# Solution key: the frozen-orbital assumption in the exact-exchange dependence of a vacancy level

## Problem

A hybrid functional replaces a fraction $\alpha$ of semilocal exchange by Fock exchange. At frozen orbitals, energies and eigenvalues are linear in $\alpha$, and the eigenvalues of an empty and a filled localised state move oppositely about a nearly fixed mean. Find where the frozen orbitals enter, derive the first correction when they are released, and evaluate it for a model of the O vacancy in cubic ZrO$_2$.

**Model.** The defect electron occupies a combination of two orthonormal orbitals: $A$, centred on the vacancy, and $B$, a combination of orbitals on neighbouring Zr ions. The bare energy of $A$ is the zero of energy, $B$ lies at $D>0$, and the coupling is $-t$ with $t>0$. The charge state 2+ has no electron in this space, and the state + has one. Ion positions and all other electrons are held fixed. With $n$ the occupation of $A$, the interaction energies are

- Hartree: $Un^2/2$,
- Fock exchange: $-Un^2/2$,
- stand-in for semilocal exchange: $-Un/2$, which equals the Fock value at $n=0$ and $n=1$.

Correlation is omitted. The assumed parameters are $U=$ 4 eV, $D=$ 5 eV and $t=$ 1 eV. The exchange fraction is raised from 0 to $\alpha=$ 0.25.

## Part 1. Where the assumption enters (5 points)

Let $\gamma$ be the one-particle density matrix, with occupations 0 or 1, and write

$$E_\alpha[\gamma]=E_0[\gamma]+\alpha\,\Delta E_x[\gamma],\qquad \Delta E_x=E_x^{\rm Fock}-E_x^{\rm sl}.$$

The one-electron Hamiltonian is the derivative of this energy,

$$h_\alpha[\gamma]=\frac{\delta E_\alpha}{\delta\gamma}=h_0[\gamma]+\alpha\,\Delta V[\gamma],\qquad \Delta V=V_x^{\rm Fock}-v_x^{\rm sl}.$$

A prime denotes $d/d\alpha$ along the self-consistent solution, which is taken to be differentiable.

**Total energy.** The chain rule gives

$$\frac{dE}{d\alpha}=\Delta E_x[\gamma]+{\rm Tr}(h_\alpha\gamma').$$

At fixed occupations, $\gamma'$ connects occupied with empty orbitals, whereas $h_\alpha$ is diagonal in them. The trace therefore vanishes, and

$$\frac{dE}{d\alpha}=\Delta E_x[\gamma].$$

This step needs stationarity, not frozen orbitals.

**Eigenvalue.** For a nondegenerate, normalised orbital $i$, the change of the orbital itself drops out of the derivative of $\varepsilon_i=\langle i|h_\alpha|i\rangle$. The Hamiltonian, however, depends on $\alpha$ both directly and through $\gamma$:

$$\frac{d\varepsilon_i}{d\alpha}=\langle i|\Delta V|i\rangle+\langle i|K[\gamma']|i\rangle,\qquad K=\frac{\delta h_\alpha}{\delta\gamma}.$$

Freezing the orbitals sets $\gamma'=0$ and deletes the second term. That term belongs to the slope, so it changes $\varepsilon_i$ at first order in $\alpha$. The total energy changes through relaxation at second order, because

$$\frac{d^2E}{d\alpha^2}={\rm Tr}(\Delta V\,\gamma').$$

## Part 2. The first correction in general (4 points)

Take real orbitals, $j$ occupied and $p$ empty. First-order perturbation theory gives the response to a change $Y$ of the Hamiltonian:

$$X[Y]=\sum_{j,p}\frac{\langle p|Y|j\rangle}{\varepsilon_j-\varepsilon_p}\bigl(|p\rangle\langle j|+|j\rangle\langle p|\bigr).$$

The change of the Hamiltonian contains its own response,

$$h'=\Delta V+K[X[h']].$$

Inserting $\Delta V$ for $h'$ on the right gives the first correction to the frozen slope:

$$\frac{d\varepsilon_i}{d\alpha}=\langle i|\Delta V|i\rangle+\langle i|K[X[\Delta V]]|i\rangle+\dots$$

The omitted terms contain higher powers of $K$. In the vacancy model they can be summed.

## Part 3. The vacancy model (8 points)

**Hamiltonian.** The sum of Hartree and exchange energies is $(1-\alpha)U(n^2-n)/2$. Its derivative with respect to $n$ is the potential on $A$,

$$v=(1-\alpha)U\left(n-\tfrac12\right),\qquad h_\alpha=\begin{pmatrix}v&-t\\-t&D\end{pmatrix}.$$

The exchange difference is $\Delta E_x=U(n-n^2)/2$, so $\Delta V$ acts on $A$ with strength $U(\tfrac12-n)$.

The lower eigenvector has the weight

$$g(v)=\frac12\left(1+\frac{D-v}{G}\right),\qquad G=\sqrt{(D-v)^2+4t^2}$$

on $A$, where $G$ is the separation of the two eigenvalues. Differentiation gives

$$\frac{dg}{dv}=-\chi,\qquad \chi=\frac{2t^2}{G^3}.$$

**Filled state.** For charge +, $n$ equals the orbital's weight on $A$. Its value $w$ at $\alpha=0$ solves

$$w=g\!\left(U(w-\tfrac12)\right).$$

The right side falls as $w$ grows, so there is one solution. At $w=\tfrac12$ the right side exceeds $\tfrac12$ because $D>0$, hence $w>\tfrac12$. Below, $\chi$ and $G$ are taken at this solution.

The derivative of $v$ at $\alpha=0$ is

$$v'=-U\left(w-\tfrac12\right)+Un',\qquad n'=-\chi v'.$$

Elimination of $n'$ gives

$$v'=-\frac{U(w-\frac12)}{1+\chi U}.$$

Since $d\varepsilon/dv$ equals the weight on $A$,

$$\boxed{\;\frac{d\varepsilon(1)}{d\alpha}=-\frac{U\,w\,(w-\frac12)}{1+\chi U}\;}$$

The numerator with its sign is the frozen slope. Expansion in $\chi U$ gives the first correction $+\chi U^2w(w-\tfrac12)$, which opposes the frozen slope. The mechanism follows from the signs: exchange lowers $A$, weight moves onto $A$, and the added Hartree repulsion raises $A$ again.

**Empty state.** For charge 2+, $n=0$ and there is no density to respond. With $w_0=g(-U/2)$, the slope at $\alpha=0$ is

$$\frac{d\varepsilon(0)}{d\alpha}=\frac{U w_0}{2}.$$

Because $g$ falls with $v$, $w_0>w$. The two eigenvalues still move in opposite directions.

**Mean eigenvalue.** The frozen description uses the filled-state orbital for both occupations. Its slopes are $Uw/2$ and $-Uw(w-\tfrac12)$, with mean

$$m_{\rm fr}=\frac{U}{2}\,w(1-w).$$

This vanishes for $w=1$, which is the origin of the nearly fixed mean. With released orbitals the mean slope is

$$m=m_{\rm fr}+\frac U4(w_0-w)+\frac U2\,w\left(w-\tfrac12\right)\frac{\chi U}{1+\chi U}.$$

The second term arises because the orbital depends on occupation, the third because it depends on $\alpha$. Both are positive, so they add to the drift of the mean.

**Transition level.** The (2+/+) level is the Fermi energy at which both charge states have equal formation energy. On the model's energy scale it is $E(+)-E(2+)$. Since $\Delta E_x=0$ for 2+, Part 1 gives its slope at $\alpha=0$:

$$\frac{d}{d\alpha}\bigl[E(+)-E(2+)\bigr]=\frac U2\,w(1-w)=m_{\rm fr}.$$

Relaxation leaves this slope unchanged. It enters through the second derivative,

$$\frac{d^2}{d\alpha^2}\bigl[E(+)-E(2+)\bigr]=U\left(\tfrac12-w\right)n'=-\frac{\chi U^2(w-\frac12)^2}{1+\chi U}.$$

## Part 4. Size of the correction (5 points)

The self-consistency condition gives $w=$ 0.927, and the empty state has $w_0=$ 0.981. The eigenvalue separation is $G=$ 3.85 eV, so $\chi=$ 0.0350 eV$^{-1}$ and $\chi U=$ 0.140.

| Slope at $\alpha=0$ | Frozen (eV) | Released (eV) |
|---|---|---|
| $\varepsilon(0)$ | 1.85 | 1.96 |
| $\varepsilon(1)$ | −1.58 | −1.39 |
| Mean of the two | 0.135 | 0.286 |
| (2+/+) level | 0.135 | 0.135 |

Relaxation reduces the magnitude of the filled-state slope by 12.3 percent. The mean slope grows by a factor of 2.12, because it is a difference of two larger slopes.

**Check at finite $\alpha$.** The next table gives shifts from $\alpha=0$ to $\alpha=$ 0.25. The corrected column uses the released slopes for the eigenvalues and adds the second-order term for the transition level. The last column solves the model self-consistently at both values of $\alpha$.

| Shift | Frozen (eV) | Corrected (eV) | Self-consistent (eV) |
|---|---|---|---|
| $\varepsilon(0)$ | 0.464 | 0.490 | 0.490 |
| $\varepsilon(1)$ | −0.396 | −0.348 | −0.365 |
| Mean of the two | 0.0337 | 0.0714 | 0.0623 |
| (2+/+) level | 0.0337 | 0.0309 | 0.0310 |

In every row the corrected value is closer to the self-consistent one than the frozen value is.

The shifts of the mean eigenvalue and of the (2+/+) level from their values at $\alpha=0$ are plotted against $\alpha$, with $U=$ 4 eV, $D=$ 5 eV and $t=$ 1 eV held fixed. Frozen orbitals give one straight line for both quantities. The self-consistent transition level starts along this line and falls only slightly below it, whereas the self-consistent mean rises more steeply from the start.

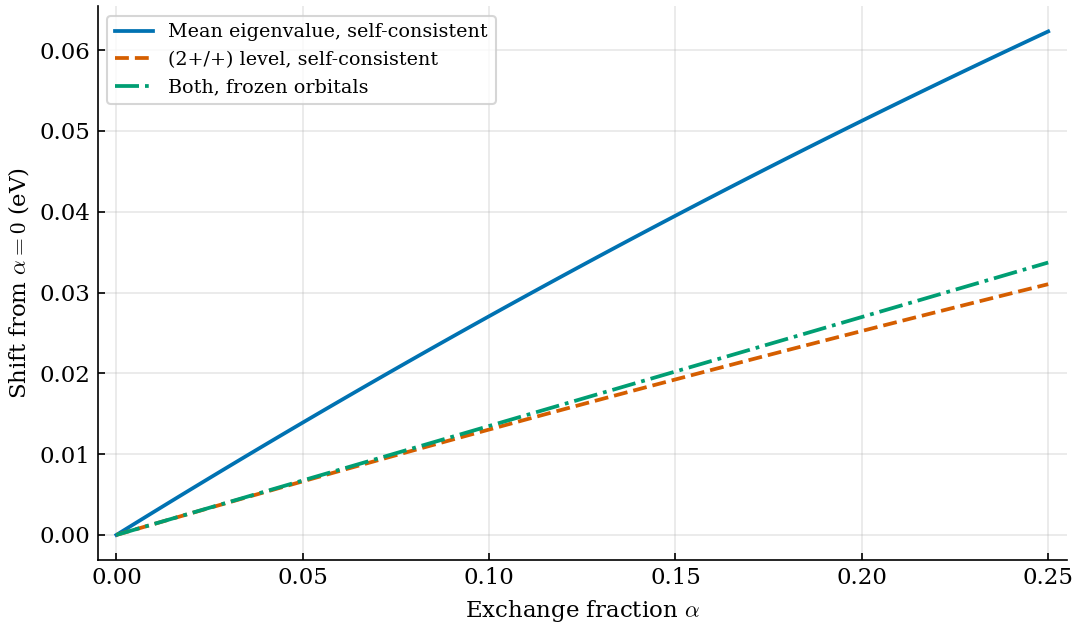

## Result (3 points)

Releasing the orbitals divides the filled-state slope by $1+\chi U$ and leaves the first-order slope of the total-energy transition level unchanged. For the assumed parameters, the opposite motion of $\varepsilon(0)$ and $\varepsilon(1)$ survives, but their mean drifts faster than the transition level. The mean eigenvalue therefore does not give the first-order shift of the (2+/+) level once the orbitals relax; the difference of total energies does.

These values belong to the two-orbital model with fixed ions and fixed remaining electrons, and its energies are not referred to a band edge of ZrO$_2$.